Threshold rise of a rough nanowire: separating roughness from a shift of the mean energy

A rough wire and a smooth wire of the same length reach a chosen subthreshold current at different gate voltages. Part of the difference comes from a different mean subband energy, and part from the fluctuation of that energy along the rough wire. The two parts depend differently on temperature, so threshold readings at several temperatures determine both.

1. The task and the data

The system is a model of a long silicon nanowire with a mean diameter d = 6 nm. The target is its behaviour at T₀ = 300 K. Threshold V_T means the gate voltage at which the drain current equals a fixed value I_t in the subthreshold range. At each temperature, the rough wire and a uniform reference wire are read at the same I_t and the same drain voltage.

The differences D = V_T(rough) − V_T(reference) below are made for this exercise and rounded as data are:

T = 200 K: D = 14.8 mV
T = 250 K: D = 12.1 mV
T = 300 K: D = 10.8 mV
T = 350 K: D = 9.8 mV
T = 400 K: D = 8.6 mV

Each D has an independent standard error σ = 0.2 mV, rounding included. The temperatures are taken as known. Wanted are the standard deviation s_E of the subband energy along the rough wire, the shift of its mean energy, and the errors of both.

2. Premises of the model

• One subband carries the current, and its electrons are nondegenerate.
• The subband bottom E(z) varies slowly enough along the wire for a local subband and local drift-diffusion to apply.
• The mobility μ and the effective line density of states N are constant along z. At a given temperature they are the same in both wires.
• The gate controls the potential: a gate voltage V_G lowers the subband bottom everywhere by qV_G, with q > 0 the elementary charge. The slope factor is therefore 1.
• Along the rough wire, E(z) has a Gaussian distribution with mean Ē and variance s_E². The reference wire has the uniform energy E_ref.
• Ē − E_ref and s_E do not depend on temperature.

E(z) is the subband bottom at V_G = 0, measured from the source Fermi level.

3. From local transport to the threshold

Let F(z) be the electron quasi-Fermi level, with F = 0 at the source and F = −qV_D at the drain. The line density is

n(z) = N exp{[F(z) + qV_G − E(z)]/kT},

and the magnitude of the current is

I = −μ n dF/dz.

In steady state I is the same at every z. Move the factor containing E to the left:

I exp[E(z)/kT] = −μN exp(qV_G/kT) exp(F/kT) dF/dz.

The right side is a total derivative. Integration over the length L gives

I = μN kT exp(qV_G/kT) [1 − exp(−qV_D/kT)] / ∫₀ᴸ exp[E(z)/kT] dz.

The segments are in series, so what is averaged along the wire is the resistance factor exp(E/kT). Write E = Ē + δ. For a Gaussian δ, completing the square yields

⟨exp(δ/kT)⟩ = exp[s_E²/(2(kT)²)].

At equal gate voltage, the rough wire thus carries exp[−s_E²/(2(kT)²)] times the current of a uniform wire with energy Ē. To restore the current, qV_G/kT must increase by s_E²/(2(kT)²). The threshold rise due to fluctuation is

ΔV = s_E²/(2qkT).

Relative to the reference wire, the shift of the mean energy is added:

D(T) = (Ē − E_ref)/q + s_E²/(2qkT).

The first term does not depend on temperature. The second varies as 1/T. This difference makes the inversion possible; a reading at one temperature gives the sum alone.

4. A straight line in inverse temperature

Define x = T₀/T and write

D = A + Bx, with A = (Ē − E_ref)/q and B = s_E²/(2qkT₀).

With this scaling, B is directly the fluctuation part of the threshold rise at T₀.

For five readings of equal standard error, let x̄ and D̄ be the means and S = Σ(xᵢ − x̄)². Least squares gives

B = Σ(xᵢ − x̄)Dᵢ / S,
A = D̄ − Bx̄.

The data have x̄ = 1.06 and S = 0.354. The results are

B = 7.98 mV,
A = 2.75 mV.

The energy fluctuation follows from

s_E = √(2kT₀qB) = 20.3 meV.

5. How the reading errors carry through

B is a linear combination of the readings, B = ΣwᵢDᵢ, with weights wᵢ = (xᵢ − x̄)/S. These satisfy Σwᵢ = 0 and Σwᵢ² = 1/S. Likewise A = Σ(1/5 − x̄wᵢ)Dᵢ. Independent errors σ therefore give

σ_B = σ/√S = 0.336 mV,
σ_A = σ√(1/5 + x̄²/S) = 0.368 mV,
cov(A, B) = −σ²x̄/S.

The covariance is negative: a steeper line through the same data has a lower intercept.

Since s_E is proportional to √B, its relative error is half that of B, to first order:

σ_s/s_E = σ_B/(2B), so σ_s = 0.43 meV.

The total difference at T₀ is A + B = 10.7 mV. Its variance is σ_A² + σ_B² + 2cov(A, B), which gives a standard error of 0.092 mV. This is smaller than σ_A and smaller than σ_B. The data fix the sum at T₀ more tightly than its division into two causes.

For the same number of readings, a larger S reduces σ_B. Repeating all readings m times with independent errors reduces σ_B by √m.

6. Does the line describe the data?

The residuals Dᵢ − A − Bxᵢ, in order of rising temperature, are 0.08, -0.23, 0.07, 0.21 and -0.14 mV. Their squares, summed and divided by σ², give χ² = 3.12.

Five readings and two fitted parameters leave 3 degrees of freedom. For Gaussian reading errors, χ² then has mean 3 and standard deviation √6. The value found lies within one standard deviation of the mean, so the residuals are compatible with the stated σ.

The threshold difference D is plotted against x = T₀/T, with T₀ = 300 K, for the five readings and the fitted line. The readings lie close to the line on both sides, and its extension to x = 0 meets the horizontal line at A = 2.75 mV. At T = T₀ the fitted line stands above this level by the fluctuation part, B = 7.98 mV.

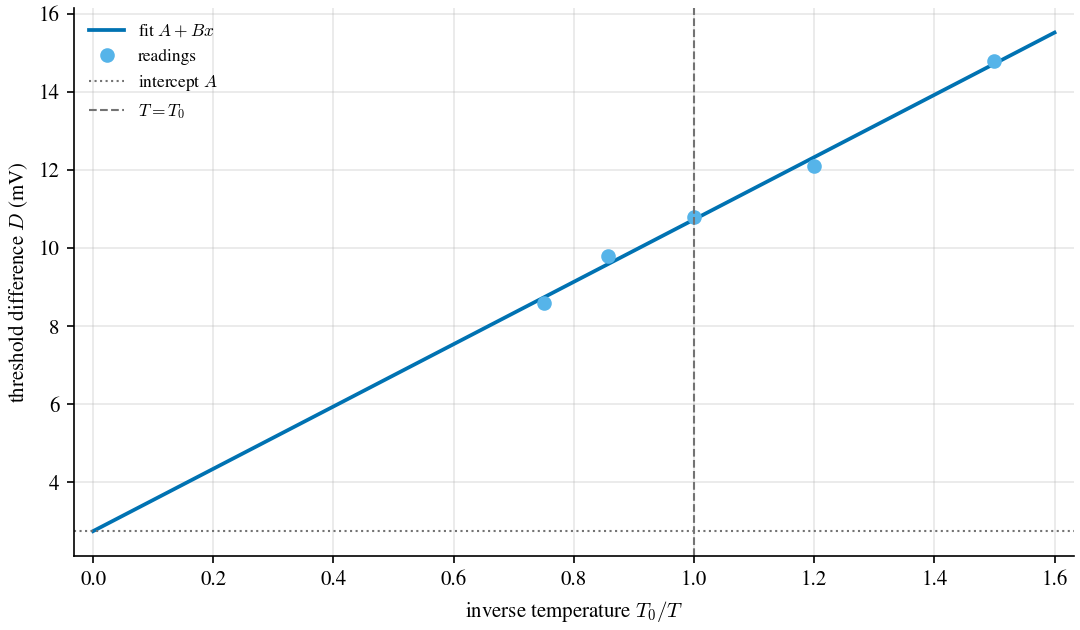

7. What the result means for the current

At T₀, the fluctuation multiplies the subthreshold current by

exp(−qB/kT₀) = 0.735, with standard error 0.0096.

The resistance-weighted distribution of δ is proportional to exp(δ/kT) exp[−δ²/(2s_E²)]. It is again a Gaussian of standard deviation s_E, but its centre lies at δ = s_E²/kT = 16.0 meV. The high-energy segments carry more weight in the resistance. The threshold rise, expressed as an energy, is half the displacement of this centre.

The sign depends on the series connection. For many uniform wires in parallel, with the same Gaussian distribution of energy from wire to wire, the conductance factor exp(−δ/kT) is averaged instead. The mean current then increases by exp[s_E²/(2(kT)²)], and the threshold of the array falls by s_E²/(2qkT).

8. From energy fluctuation to diameter roughness

This step needs a confinement model. Here and in section 9, E(z) is taken to vary along the wire only through the diameter. Take a circular wire with hard walls, a flat potential across its section and an assumed isotropic transverse mass m = 0.2 mₑ, where mₑ is the free-electron mass. The lowest radial function is J₀(2jr/d), where j = 2.405 is the first zero of J₀. The confinement energy is

E_c = 2ħ²j²/(md²) = 122 meV.

Because E_c varies as 1/d², a small diameter change δd changes it by −2E_c δd/d. With E(z) varying only through the diameter, the standard deviation of the diameter is, to first order,

s_d = d s_E/(2E_c) = m d³ s_E/(4ħ²j²) = 0.498 nm.

The mean diameter has a standard error σ_d = 0.1 nm, also made for the exercise and independent of the threshold readings. Since s_d contains d³,

σ(s_d)/s_d = √[(σ_s/s_E)² + (3σ_d/d)²],

which gives σ(s_d) = 0.027 nm at the assumed mass. The diameter term is the larger of the two. A relative change in the assumed mass changes s_d by the same fraction, while s_E remains as inferred.

9. Reading the intercept

Equal mean diameters do not imply equal mean energies. With y = δd/d and ⟨y⟩ = 0, expansion gives

E_c(d + δd) = E_c(1 − 2y + 3y² + …).

To second order, roughness therefore raises the mean energy by 3E_c⟨y²⟩. Inserting ⟨y²⟩ = s_E²/(4E_c²) gives a contribution to the intercept of

A_c = 3s_E²/(4qE_c) = κB, with κ = 3kT₀/(2E_c).

Its value is 2.53 mV. The remainder A − A_c is 0.23 mV. Since A and B are correlated, its variance at fixed E_c is

σ_A² + κ²σ_B² − 2κ cov(A, B),

so its standard error is 0.47 mV. The remainder is smaller than this error. If the two wires differ in their diameters alone, the intercept is compatible, at this order, with equal mean diameters.

10. Errors shared by all readings

A constant voltage offset in all D changes A by that offset and leaves B and s_E unchanged, because Σwᵢ = 0.

A common scale error in temperature acts differently. If every true temperature is (1 + ε) times the reading, the true xᵢ are smaller by the factor 1/(1 + ε). The correct B is then (1 + ε) times the fitted one, and s_E increases by √(1 + ε), or by the fraction ε/2 to first order.

The slope factor can be checked with the same current curves. If a gate voltage V_G lowers the subband bottom by qV_G/η, with the same constant η in both wires and at all temperatures, then d(ln I)/dV_G = q/(ηkT) for V_D held fixed. Roughness does not enter this slope. Both A and B acquire a factor η, and the inversion becomes s_E = √(2kT₀qB/η). The values above are for η = 1.

11. Inferred parameters

Energy fluctuation: s_E = 20.3 ± 0.43 meV
Threshold rise from fluctuation at 300 K: B = 7.98 ± 0.34 mV
Shift from the mean energy: A = 2.75 ± 0.37 mV
Diameter roughness at the assumed mass: s_d = 0.498 ± 0.027 nm

The uncertainties are single standard errors under the premises stated above.